# The forward and backward glory

A glory is the focusing, along the beam axis, of trajectories that have a non-zero impact parameter and leave parallel or antiparallel to the incident direction. These trajectories form a ring around the axis, and the glory amplitude is the coherent sum over that ring.

## 1. Conventions and premises

A pair with reduced mass $\mu$ and relative speed $v$ scatters elastically in a real central potential $V(r)$ that falls off faster than $r^{-3}$. The wave number is $k=\mu v/\hbar$ and the energy is $E=\mu v^2/2$. The wave at large distance is $e^{ikz}+f(\theta)e^{ikr}/r$, so that $d\sigma/d\Omega=|f|^2$.

Put $\lambda=l+\tfrac12$, and write $\Phi(\lambda)=2\delta_l$ for twice the phase shift. The partial-wave expansion then reads

$$f(\theta)=\frac{1}{ik}\sum_{l=0}^{\infty}\lambda\left(e^{i\Phi(\lambda)}-1\right)P_l(\cos\theta).\tag{1}$$

The impact parameter is $b=\lambda/k$. The deflection $\Theta(\lambda)$ is positive for net repulsion and negative for net attraction. The observed angle $\theta$ lies between $0$ and $\pi$ and obeys $\cos\theta=\cos\Theta$. Primes on $\Phi$ and $\Theta$ mean derivatives with respect to $\lambda$.

An index $n$ covers both glories, and $\varepsilon$ is the angle from the axis concerned:

- Forward: $n=0$ and $\varepsilon=\theta$.
- Backward: $n=1$ and $\varepsilon=\pi-\theta$.

In both cases $\sin\varepsilon=\sin\theta$. There are four premises.

- **P1.** The phase shifts follow the WKB formula, with a simple outermost turning point $r_0$ that moves smoothly with $\lambda$.
- **P2.** At some $\lambda_g\gg1$ the deflection is $\Theta(\lambda_g)=-n\pi$, with slope $a=\Theta'(\lambda_g)\neq0$.
- **P3.** The width $w=|a|^{-1/2}$ satisfies $w\ll\lambda_g$. Across this width the phase is quadratic: $|\Theta''(\lambda_g)|\,w^3/6\ll1$, and likewise for the higher Taylor terms of $\Phi$.
- **P4.** The direction of observation is near the axis: $\varepsilon^2\ll|a|$ and $\lambda_g\varepsilon^3\ll1$.

## 2. From the phase to the deflection

Let $p(r)=\sqrt{k^2-2\mu V/\hbar^2-\lambda^2/r^2}$ be the radial wave number, and let $p_0(r)$ be the same expression with $V=0$. By P1,

$$\Phi(\lambda)=2\lim_{R\to\infty}\left[\int_{r_0}^{R}p\,dr-\int_{b}^{R}p_0\,dr\right].\tag{2}$$

> **Predict.** Differentiate (2) with respect to $\lambda$. Which classical quantity appears?

The moving lower limits contribute nothing, because each integrand vanishes at its own turning point. Under the integral, $\partial p/\partial\lambda=-\lambda/(r^2p)$. The substitution $u=b/r$ turns the free integral of $\lambda/(r^2p_0)$ into $\int_0^1du/\sqrt{1-u^2}=\pi/2$. Hence

$$\Phi'(\lambda)=\pi-2\int_{r_0}^{\infty}\frac{\lambda\,dr}{r^2p}=\Theta(\lambda).\tag{3}$$

The last equality holds because a classical orbit with angular momentum $\hbar\lambda$ and radial momentum $\hbar p$ turns through the polar angle $\lambda\,dr/(r^2p)$ in a step $dr$. The deflection is $\pi$ minus the angle swept on the way in and out. The integral is positive, so $\Theta<\pi$ for $\lambda>0$.

## 3. The classical divergence

Particles that enter through the annulus $2\pi b\,db$ leave through the solid angle $2\pi\sin\theta\,d\theta$. One branch of the deflection function therefore contributes the intensity

$$I_{\rm branch}=\frac{b}{\sin\theta\,|d\Theta/db|}=\frac{\lambda}{k^2|\Theta'|\sin\theta}.\tag{4}$$

> **Predict.** How many branches near $\lambda_g$ reach a small angle $\varepsilon$, and what does their sum do as $\varepsilon\to0$?

Near the ring, $\Theta=-n\pi+a(\lambda-\lambda_g)$. Deflections $-n\pi+\varepsilon$ and $-n\pi-\varepsilon$ give the same observed angle, so there are two branches, at $\lambda_\pm=\lambda_g\pm\varepsilon/|a|$. Since $\lambda_++\lambda_-=2\lambda_g$, their intensities add to

$$I_{\rm cl}=\frac{2\lambda_g}{k^2|a|\sin\theta}.\tag{5}$$

This diverges on the axis. The entrance annulus keeps a finite circumference $2\pi b_g$, with $b_g=\lambda_g/k$, while the circumference of the exit cone shrinks to zero.

## 4. The partial waves near the axis

As a function of angle, $P=P_l(\cos\varepsilon)$ obeys Legendre's equation. With $l(l+1)=\lambda^2-\tfrac14$, this is

$$\frac{d^2P}{d\varepsilon^2}+\cot\varepsilon\,\frac{dP}{d\varepsilon}+\left(\lambda^2-\tfrac14\right)P=0.$$

> **Predict.** What does this equation become for large $\lambda$ and small $\varepsilon$? Which solution has $P=1$ on the axis?

P2 and P4 together imply $\varepsilon\ll1$. To leading order, $\cot\varepsilon$ becomes $1/\varepsilon$ and $\lambda^2-\tfrac14$ becomes $\lambda^2$. The result is Bessel's equation of order zero in the variable $\lambda\varepsilon$. Its regular solution with value one at the origin is

$$P_l(\cos\varepsilon)\simeq J_0(\lambda\varepsilon)=\frac{1}{2\pi}\int_0^{2\pi}e^{i\lambda\varepsilon\cos\varphi}\,d\varphi.\tag{6}$$

The second form is Bessel's integral, in which $\varphi$ is the azimuth around the ring.

For the backward direction, use the parity relation $P_l(-u)=(-1)^lP_l(u)$ and write $(-1)^l=e^{i\pi(\lambda-1/2)}$. Both directions are then covered by

$$P_l(\cos\theta)\simeq e^{-in\pi/2}\,e^{in\pi\lambda}\,J_0(\lambda\varepsilon).\tag{7}$$

## 5. From the sum to integrals

For a continuous, integrable function $g$ of bounded variation, Poisson's summation formula on the half-integers is

$$\sum_{l=0}^{\infty}g\left(l+\tfrac12\right)=\sum_{m=-\infty}^{\infty}(-1)^m\int_0^\infty g(\lambda)\,e^{2\pi im\lambda}\,d\lambda.$$

Applied to (1) with (7), it gives

$$f=\frac{e^{-in\pi/2}}{ik}\sum_m(-1)^m\int_0^\infty\lambda\left(e^{i\Phi}-1\right)e^{i(2m+n)\pi\lambda}J_0(\lambda\varepsilon)\,d\lambda.\tag{8}$$

> **Predict.** Set $\varepsilon=0$. Where is the phase of the term containing $e^{i\Phi}$ stationary, and which $m$ contains the ring of P2?

The phase is $\Phi+(2m+n)\pi\lambda$. By (3), its derivative vanishes where

$$\Theta(\lambda)=-(2m+n)\pi.$$

Even multiples of $\pi$ feed the forward axis, and odd multiples feed the backward axis. The ring with $\Theta=-n\pi$ lies in the term $m=0$ in both cases. In the backward case, the parity factor $e^{i\pi\lambda}$ cancels the slope $-\pi$ of $\Phi$.

Define the **glory amplitude** $f_g$ as the stationary-phase contribution of this ring. The term $-1$ in (8) does not contain $\Phi$ and has no stationary point tied to $\lambda_g$. It is assigned, with all other contributions, to a remainder $f_{\rm rest}$.

## 6. The integral over the ring

Put $x=\lambda-\lambda_g$ and $\Phi_g=\Phi(\lambda_g)$. By (3) and P2, the linear term of the phase vanishes and its second derivative is $a$. By P3 the expansion can stop there:

$$\Phi+n\pi\lambda\simeq\Phi_g+n\pi\lambda_g+\tfrac12ax^2.$$

The quadratic term reaches order one at $|x|\sim w$, so $w$ measures how many partial waves add in phase. Because $w\ll\lambda_g$, the stationary region is far from the end point $\lambda=0$, and the $x$ integral can be extended over the whole line.

Insert Bessel's integral (6) and abbreviate $q=\varepsilon\cos\varphi$:

$$f_g=\frac{e^{i(\Phi_g+n\pi\lambda_g-n\pi/2)}}{ik}\int_0^{2\pi}\frac{d\varphi}{2\pi}\,e^{i\lambda_gq}\,K(q),$$

$$K(q)=\int_{-\infty}^{\infty}(\lambda_g+x)\,e^{i(ax^2/2+qx)}\,dx.$$

> **Predict.** Complete the square in $K$. Under what conditions is $K$ independent of $q$?

With $u=x+q/a$, the exponent is $i(au^2/2-q^2/2a)$ and the prefactor is $\lambda_g-q/a+u$. Define the integral with a damping factor $e^{-\gamma u^2}$ and let $\gamma\to0^+$. The term odd in $u$ vanishes, and the rest is Fresnel's integral:

$$\int_{-\infty}^{\infty}e^{iau^2/2}\,du=\sqrt{\frac{2\pi}{|a|}}\;e^{is\pi/4},\qquad s=\operatorname{sign}a.$$

Therefore

$$K(q)=\sqrt{\frac{2\pi}{|a|}}\;e^{is\pi/4}\left(\lambda_g-\frac qa\right)e^{-iq^2/2a}.$$

Two factors depend on $q$. The phase $q^2/2a$ has magnitude at most $\varepsilon^2/2|a|$, which is small by P4. The shift $q/a$ has magnitude at most $\varepsilon/|a|=w\,\varepsilon/\sqrt{|a|}$, which is small compared with $w$ by P4 and hence with $\lambda_g$ by P3.

To leading order, then, $K(q)=K(0)$, and the azimuthal integral returns $J_0(\lambda_g\varepsilon)$. The arguments $\lambda_g\varepsilon$ and $\lambda_g\sin\theta$ differ by at most $\lambda_g\varepsilon^3/6$, which is small by the second part of P4. Collecting the factors, with $1/i=e^{-i\pi/2}$, gives

$$f_g=\frac{\lambda_g}{k}\sqrt{\frac{2\pi}{|a|}}\;e^{i\chi}J_0(\lambda_g\sin\theta),\tag{9}$$

$$\chi=\Phi_g+n\pi\lambda_g-(n+1)\frac{\pi}{2}+s\frac{\pi}{4}.$$

The index $n$ and the sign $s$ enter through the phase $\chi$, which drops out of the modulus. Under P1 to P4, both glories have the intensity

$$\boxed{\,I_g(\theta)=|f_g|^2=\frac{2\pi\lambda_g^2}{k^2|a|}\,J_0^2(\lambda_g\sin\theta)\,}\tag{10}$$

## 7. Three consequences

> **Predict.** What replaces the classical infinity on the axis, and how does it depend on $\hbar$?

**The axial value is finite.** Since $J_0(0)=1$ and $a=k^{-1}d\Theta/db$, the value on the axis is

$$I_0=\frac{2\pi\lambda_g^2}{k^2|a|}=\frac{2\pi k\,b_g^2}{|d\Theta/db|_g}.\tag{11}$$

For a fixed classical orbit, $I_0$ grows as $k\propto1/\hbar$. The first dark ring lies at $\sin\theta=j_0/\lambda_g$, where $j_0$ = 2.405 is the first zero of $J_0$. As $\hbar\to0$ the peak becomes higher and narrower, which restores the divergence of (5).

> **Predict.** By what factor does $I_0$ exceed the intensity of an ordinary branch?

**The enhancement is of order $\lambda_g$.** Take an ordinary branch with angular momentum $\lambda_1$, slope $a_1$ and angle $\theta_1$. Dividing (11) by (4) gives

$$\frac{I_0}{I_{\rm branch}}=2\pi\lambda_g\,\frac{\lambda_g}{\lambda_1}\,\frac{|a_1|}{|a|}\,\sin\theta_1.$$

When the two angular momenta are comparable, the two slopes are comparable and $\sin\theta_1$ is of order one, this ratio is of order $\lambda_g$.

> **Predict.** Average (10) over its fringes. Do you recover one classical branch or two?

**The average is classical.** For large argument, $J_0(\xi)\simeq\sqrt{2/\pi\xi}\,\cos(\xi-\pi/4)$. Angles with $\lambda_g\varepsilon\gg1$ are compatible with P4, because $1/\lambda_g\ll\sqrt{|a|}$ by P3 and $1/\lambda_g\ll\lambda_g^{-1/3}$ by P2. At these angles, the identity $2\cos^2(\xi-\pi/4)=1+\sin2\xi$ gives

$$I_g\simeq\frac{2\lambda_g}{k^2|a|\sin\theta}\left[1+\sin(2\lambda_g\sin\theta)\right].\tag{12}$$

The sine averages to zero over one fringe, of angular period $\pi/\lambda_g$. What remains is (5), the $1/\sin\theta$ law with both branches included. The fringes are the interference of these two branches, and their maxima reach twice the classical value.

## 8. The glory within the full cross section

> **Predict.** Is $I_g$ the whole differential cross section near the axis?

Amplitudes add before they are squared, so

$$\frac{d\sigma}{d\Omega}=I_g+|f_{\rm rest}|^2+2\,\mathrm{Re}\left(f_g\,f_{\rm rest}^*\right).\tag{13}$$

Equation (10) gives $d\sigma/d\Omega$ itself under the additional condition $|f_{\rm rest}|\ll|f_g|$.

At large $\lambda$ the phase $\Phi$ tends to zero. On the forward axis, the $m=0$ integrand of (8) therefore stops oscillating and contributes a **diffraction amplitude** $f_d$ to the remainder. On the backward axis, each integrand keeps an oscillating factor $e^{i(2m+1)\pi\lambda}$, so this contribution has no counterpart there. A head-on rebound, with $\Theta=\pi$ at $\lambda=0$, does not satisfy P2 and belongs to the backward remainder.

## 9. Illustration: the forward glory of Li + N₂

Take masses of 7 amu and 28 amu and a relative speed of 1500 m/s. Then $\mu$ = 5.60 amu, $k$ = 132 nm⁻¹ and $E$ = 65.3 meV.

Model the molecule as a structureless sphere, with the interaction

$$V(r)=D\left[\left(\frac{r_e}{r}\right)^{12}-2\left(\frac{r_e}{r}\right)^{6}\right].$$

The assumed well depth is $D$ = 5 meV and the assumed position of the minimum is $r_e$ = 0.5 nm. All results below belong to this model.

### The phase

The ratio $D/E$ is 0.0766, and as a further premise we keep the phase to first order in $V$. In (2), $p-p_0$ becomes $-\mu V/(\hbar^2p_0)$. With $z=\sqrt{r^2-b^2}$ we have $dr/p_0=dz/k$, so

$$\Phi=-\frac{1}{\hbar v}\int_{-\infty}^{\infty}V\left(\sqrt{b^2+z^2}\right)dz.$$

The substitution $z=b\tan t$ gives $3\pi/(8b^5)$ for the integral of $r^{-6}$ and $63\pi/(256b^{11})$ for that of $r^{-12}$. Thus

$$\Phi=\frac{Dr_e}{\hbar v}\left[\frac{3\pi}{4}\left(\frac{r_e}{b}\right)^5-\frac{63\pi}{256}\left(\frac{r_e}{b}\right)^{11}\right].$$

> **Predict.** Where do attraction and repulsion cancel in the deflection, and what is the sign of $a$?

Setting $d\Phi/db=0$ gives

$$b_g=r_e\left(\frac{231}{320}\right)^{1/6},\qquad\Phi_g=\frac{9\pi}{22}\,\frac{Dr_e}{\hbar v}\left(\frac{r_e}{b_g}\right)^5.$$

In terms of $y=\lambda/\lambda_g$, the phase and the deflection are

$$\Phi=\frac{\Phi_g}{6}\left(11y^{-5}-5y^{-11}\right),\qquad\Theta=\frac{55\,\Phi_g}{6\lambda_g}\left(y^{-12}-y^{-6}\right).\tag{14}$$

Differentiating at $y=1$ gives $a=-55\,\Phi_g/\lambda_g^2$ and $\Theta''(\lambda_g)=-19\,a/\lambda_g$. The slope is negative, so $\chi=\Phi_g-3\pi/4$.

The most negative deflection occurs at $y^6=2$ and equals $-55\,\Phi_g/(24\lambda_g)$, or −0.156 rad. This lies above $-\pi$. The first-order form (14) fails in the repulsive core, where its deflection exceeds $\pi$, whereas the deflection of the WKB phase (2) obeys $\Theta<\pi$ by (3). With its deflection between $-\pi$ and $\pi$, the model has no backward glory and no stationary points with $m\neq0$. We take the $m=0$ integral of (8), evaluated with (14), as the forward amplitude.

### The glory intensity

| Quantity | Value |
|---|---|
| Ring radius $b_g$ | 0.474 nm |
| Angular momentum $\lambda_g$ | 62.6 |
| Phase $\Phi_g$ | 4.27 rad |
| Slope $a$ | −0.0599 rad |
| Width $w$ | 4.09 |
| Axial intensity $I_0$ | 23.5 nm²/sr |
| First dark ring | 2.20° |
| First bright ring | 3.51° |

At the first bright ring, which lies at the first positive zero of $J_1=-dJ_0/d\xi$, equation (10) gives 3.82 nm²/sr. The classical law (5) gives 1.96 nm²/sr there. Their ratio is 1.95, close to the factor two of (12).

The plot below compares the glory intensity (10) with the classical law (5) for this model at $v$ = 1500 m/s, where $\lambda_g$ = 62.6 and $a$ = −0.0599 rad. Toward the axis the classical curve diverges, while $I_g$ levels off at $I_0$ = 23.5 nm²/sr. Beyond the central peak the two branches interfere, and $I_g$ oscillates between zero and about twice the classical value.

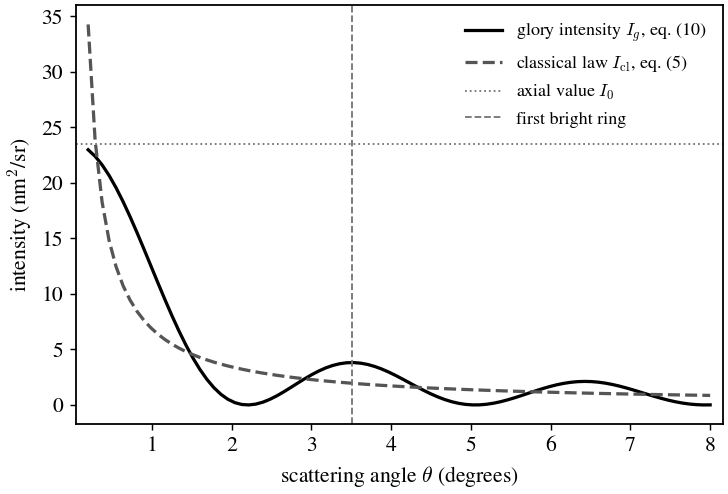

The small parameters of P3 are $w/\lambda_g$ = 0.065 and $|\Theta''|w^3/6$ = 0.21. At the first bright ring, those of P4 are $\varepsilon^2/|a|$ = 0.063 and $\lambda_g\varepsilon^3$ = 0.014. The cubic phase term is the largest of the four.

### Interference with diffraction

> **Predict.** On the forward axis, which matters more in (13): the glory intensity or the cross term?

In the tail, approximate the phase by its attractive part $A\lambda^{-5}$, with $A=\tfrac{11}{6}\Phi_g\lambda_g^5$. Where this part equals one, the repulsive part is smaller by the factor $\tfrac{5}{11}(11\Phi_g/6)^{-6/5}$ = 0.038. The attractive part has no stationary point, so its integral contains no glory and serves as $f_d$.

Rotate the path to $\lambda=\rho\,e^{-i\pi/10}$, through a sector in which the exponential stays bounded. Integration by parts and the substitution $t=A\rho^{-5}$ then give

$$f_d(0)=\frac{e^{-i\pi/5}}{ik}\int_0^\infty\rho\left(e^{-A/\rho^5}-1\right)d\rho=\frac{\Gamma(3/5)\,A^{2/5}}{2k}\,e^{3\pi i/10}.$$

The diffraction intensity is $|f_d|^2$ = 2530 nm²/sr, more than fifty times $I_0$. The cross term is $2|f_d|\sqrt{I_0}\,\cos(\Phi_g-21\pi/20)$ = 276 nm²/sr, which also exceeds $I_0$. In this model, the forward glory acts mainly through its interference with diffraction.

With $f_{\rm rest}\simeq f_d$, the three terms of (13) add to 2830 nm²/sr. Numerical integration of the $m=0$ term of (8), with both terms of the phase (14), gives 2890 nm²/sr.

The optical theorem, $\sigma=(4\pi/k)\,\mathrm{Im}f(0)$, carries the glory into the total cross section:

$$\sigma\simeq\frac{4\pi}{k}\left[|f_d|\sin\frac{3\pi}{10}+\sqrt{I_0}\,\sin\left(\Phi_g-\frac{3\pi}{4}\right)\right].$$

Because $\Phi_g\propto1/v$, the second term oscillates as the speed changes. At 1500 m/s, diffraction contributes 3.87 nm² and the glory adds 0.434 nm². Their sum is 4.30 nm², against 4.29 nm² from the numerical integral.